\section*{Appendix: Minimum precipitate size for prismatic loop punching}

\subsection*{Premises and conventions}

A polyhedral precipitate in a silicon matrix is replaced by a sphere of equal volume and radius $R$. The following premises are used.

\begin{enumerate}
\item The matrix is infinite, free of external load, isotropic and linearly elastic, with isothermal shear modulus $G$ and Poisson ratio $\nu$. Tensile stress is counted positive.
\item Before punching, the precipitate exerts a uniform pressure $P>0$ on the matrix. This value of $P$ is held fixed when the work done on the loop is evaluated.
\item One circular prismatic loop of interstitial type forms by glide. Its radius equals $R$, and its Burgers vector, of magnitude $b$, is normal to the loop plane. The loop moves far from the precipitate.
\item During the event the temperature is constant, no atoms are exchanged by diffusion, and the interface energy is unchanged.
\item The core energy $e_c$ per unit length of dislocation is nonnegative, and the core is narrow compared with $R$.
\end{enumerate}

Let $z$ be the axis along the Burgers vector, with $z=0$ at the equator of the sphere, let $\rho$ be the distance from this axis, and let $r=\sqrt{\rho^2+z^2}$.

\subsection*{Work done by the precipitate stress}

Outside the sphere the displacement is radial and decays at infinity, so the equilibrium equation gives $u_r=c/r^2$. This field has no dilatation, and Hooke's law reduces to $\sigma_{rr}=2G\,du_r/dr$ and $\sigma_{\theta\theta}=2G\,u_r/r$. The boundary condition $\sigma_{rr}(R)=-P$ gives $c=PR^3/(4G)$, hence
\begin{equation}
\sigma_{rr}=-P\frac{R^3}{r^3},\qquad
\sigma_{\theta\theta}=\frac{P}{2}\frac{R^3}{r^3}.
\label{eq:lame}
\end{equation}

The loop glides on the cylinder $\rho=R$, which touches the sphere at the equator. Projecting the stress \eqref{eq:lame} onto the directions $\rho$ and $z$ gives, on this cylinder,
\begin{equation}
\sigma_{\rho z}=(\sigma_{rr}-\sigma_{\theta\theta})\frac{\rho z}{r^2}
=-\frac{3}{2}P\,\frac{R^4 z}{(R^2+z^2)^{5/2}} .
\label{eq:shear}
\end{equation}

When the loop has passed, the material inside the cylinder has moved by $+b$ along $z$ relative to the material outside. The displacement of the outside relative to the inside is therefore $-b$, and the work done by the precipitate stress is
\begin{align}
W&=-b\int_0^\infty \sigma_{\rho z}\,2\pi R\,dz
=3\pi P b R^5\int_0^\infty\frac{z\,dz}{(R^2+z^2)^{5/2}} \nonumber\\
&=3\pi P b R^5\,\frac{1}{3R^3}=\pi R^2 b\,P .
\label{eq:work}
\end{align}
This is the pressure times the volume $\pi R^2 b$ of the displaced disc.

\subsection*{Energy of the distant loop}

The loop is equivalent to an inserted disc of thickness $b$ and radius $R$. Consider first an element of such a disc, of area $dA'$. At in-plane distance $s$ it produces a normal stress that, by isotropy and by the scaling of linear elasticity, has the form $C\,dA'/s^3$. A half-plane of such elements is bounded by a straight edge dislocation. At distance $d$ from its edge, on the side without inserted material, it gives
\begin{equation}
C\int_d^\infty dx\int_{-\infty}^{\infty}\frac{dy}{(x^2+y^2)^{3/2}}
=C\int_d^\infty\frac{2\,dx}{x^2}=\frac{2C}{d}.
\end{equation}
The Volterra solution for the edge dislocation is $Gb/[2\pi(1-\nu)d]$ at this point, so $C=Gb/[4\pi(1-\nu)]$.

A layer inserted over the whole plane is a rigid separation and causes no stress. The stress inside the disc is therefore minus the contribution of the missing elements outside it. For a point at $\rho=tR$, the distance to the rim in direction $\varphi$ is
\begin{equation}
s(\varphi)=R\left[\sqrt{1-t^2\sin^2\varphi}-t\cos\varphi\right].
\end{equation}
Integrating over $s$ from the rim outward, and then over $\varphi$, gives
\begin{equation}
\int_{\rm outside}\frac{dA'}{s^3}=\int_0^{2\pi}\frac{d\varphi}{s(\varphi)}
=\int_0^{2\pi}\frac{\sqrt{1-t^2\sin^2\varphi}+t\cos\varphi}{R(1-t^2)}\,d\varphi
=\frac{4\,\mathcal{E}(t^2)}{R(1-t^2)},
\end{equation}
where $\mathcal{E}(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$ is the complete elliptic integral of the second kind. Thus
\begin{equation}
\sigma_{zz}(tR)=-\frac{Gb}{\pi(1-\nu)R}\,\frac{\mathcal{E}(t^2)}{1-t^2}.
\label{eq:loopstress}
\end{equation}

The elastic energy is half the product of opening and opposing stress, integrated over the disc up to a distance $\delta$ from the dislocation line. With $\varepsilon=\delta/R$,
\begin{equation}
U_{\rm el}=-\frac{b}{2}\int_0^{R-\delta}\sigma_{zz}\,2\pi\rho\,d\rho
=\frac{Gb^2R}{1-\nu}\int_0^{1-\varepsilon}\frac{t\,\mathcal{E}(t^2)}{1-t^2}\,dt .
\label{eq:uel}
\end{equation}

Substituting $m=t^2$ and separating the value $\mathcal{E}(1)=1$ gives, for $\varepsilon\to0$,
\begin{equation}
\int_0^{1-\varepsilon}\frac{t\,\mathcal{E}(t^2)}{1-t^2}\,dt
\to\frac12\left[-\ln(2\varepsilon)+K\right],\qquad
K=\int_0^1\frac{\mathcal{E}(m)-1}{1-m}\,dm .
\label{eq:split}
\end{equation}
To evaluate $K$, write $1=\int_0^{\pi/2}\cos\theta\,d\theta$, $q=1-m$ and $c=\cos\theta$. The integrand is nonnegative, so the order of integration may be exchanged. With $u=\sqrt{c^2+q\sin^2\theta}$, for which $dq/q=2u\,du/(u^2-c^2)$,
\begin{align}
K&=\int_0^{\pi/2}d\theta\int_c^1\frac{2u\,du}{u+c}
=\int_0^{\pi/2}\left[2(1-c)-2c\ln\frac{1+c}{2c}\right]d\theta \nonumber\\
&=(\pi-2)-(\pi-4\ln2)=4\ln2-2 .
\label{eq:K}
\end{align}
The logarithmic part follows from $\int_0^{\pi/2}c\ln(1+c)\,d\theta=\pi/2-1$, obtained by parts, and $\int_0^{\pi/2}c\ln(2c)\,d\theta=2\ln2-1$, obtained with $\sin\theta$ as variable.

Equations \eqref{eq:uel}--\eqref{eq:K} give the elastic energy to leading order in $\delta/R$. Adding the core energy $2\pi R e_c$ yields
\begin{equation}
U_{\rm loop}=\frac{Gb^2R}{2(1-\nu)}\left[\ln\frac{8R}{\delta}-2\right]+2\pi R e_c .
\end{equation}
The core cutoff $r_0$ is now defined so that it contains both the core energy and one unit of the constant:
\begin{equation}
r_0=\delta\,\exp\!\left[1-\frac{4\pi(1-\nu)e_c}{Gb^2}\right],\qquad
U_{\rm loop}=\frac{Gb^2R}{2(1-\nu)}\left[\ln\frac{8R}{r_0}-1\right].
\label{eq:uloop}
\end{equation}

\subsection*{Energy balance}

Slip on the cylinder creates two dislocation loops of opposite sign: the punched loop and a residual loop at the precipitate. In linear elasticity the energy is quadratic in the sources of stress. The total change therefore consists of the self-energy of the slip and a cross term with the initial precipitate field. The cross term is $-W$. At large separation the interaction between the two loops vanishes, and
\begin{equation}
\Delta F=U_{\rm loop}+U_{\rm res}-\pi R^2bP .
\label{eq:balance}
\end{equation}
The residual energy $U_{\rm res}$ includes the effect of the pressure change caused by the event. It is nonnegative, because strain energy is positive definite and $e_c\ge0$.

At constant temperature and without external work, the second law requires $\Delta F\le0$ for spontaneous punching. Since $U_{\rm res}\ge0$, this implies $\pi R^2bP\ge U_{\rm loop}$. Inserting \eqref{eq:uloop} and dividing by $\pi RbP>0$ gives
\begin{equation}
\boxed{\;R\ \ge\ \frac{Gb}{2\pi(1-\nu)P}\left[\ln\frac{8R}{r_0}-1\right]\;}
\label{eq:result}
\end{equation}
The condition is necessary. It is not sufficient, because a positive $U_{\rm res}$ can make $\Delta F$ positive even where \eqref{eq:result} holds.

\subsection*{The minimum radius}

The radius appears on both sides of \eqref{eq:result}. Define
\begin{equation}
A=\frac{Gb}{2\pi(1-\nu)P},\qquad
f(R)=R-A\left[\ln\frac{8R}{r_0}-1\right].
\end{equation}
Because $f''(R)=A/R^2>0$, the function is convex, and it tends to infinity with $R$. If
\begin{equation}
r_0<A(\ln8-1),
\label{eq:branch}
\end{equation}
then $f(r_0)<0$, and $f$ has one root $R_{\min}$ above $r_0$. For $R>r_0$, condition \eqref{eq:result} is then equivalent to $R\ge R_{\min}$, where
\begin{equation}
R_{\min}=A\left[\ln\frac{8R_{\min}}{r_0}-1\right].
\label{eq:rmin}
\end{equation}

\subsection*{Numerical illustration}

Consider a model precipitate under a pressure of 1.5~GPa at 1000~$^\circ$C. The matrix parameters at this temperature are assumed: $G=$ 60~GPa, $\nu=$ 0.2, $b=$ 0.4~nm and $r_0=$ 0.4~nm. The temperature enters through these parameters.

The length scale is $A=$ 3.18~nm. Inequality \eqref{eq:branch} is satisfied, since its right-hand side is 3.44~nm. The root of \eqref{eq:rmin} above $r_0$ is
\begin{equation}
R_{\min}=\text{15.0~nm},
\end{equation}
which corresponds to a diameter of 29.9~nm and a ratio $R_{\min}/r_0$ of 37.4. At this radius the work $\pi R_{\min}^2bP$ and the loop energy $U_{\rm loop}$ are both 2630~eV. In this model, a precipitate with $r_0<R<R_{\min}$ cannot spontaneously punch a loop of its own radius at the stated pressure.

The root $R_{\min}$ of \eqref{eq:rmin} is plotted against the pressure $P$, with $G=$ 60~GPa, $\nu=$ 0.2, $b=$ 0.4~nm and $r_0=$ 0.4~nm held fixed. It falls faster than $1/P$, because the logarithm in \eqref{eq:rmin} also decreases as the radius shrinks. For radii between $r_0$ and the curve, spontaneous punching is excluded; above the curve, only the necessary condition is met.

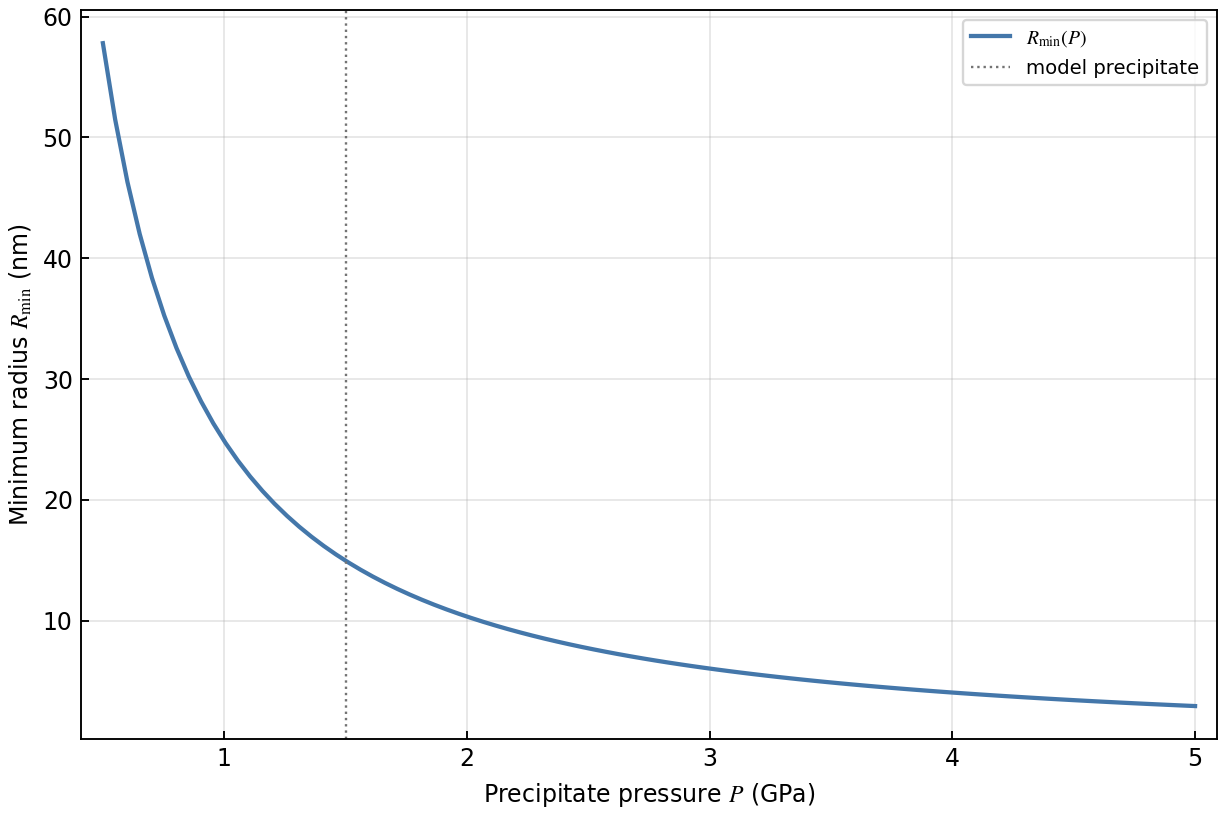

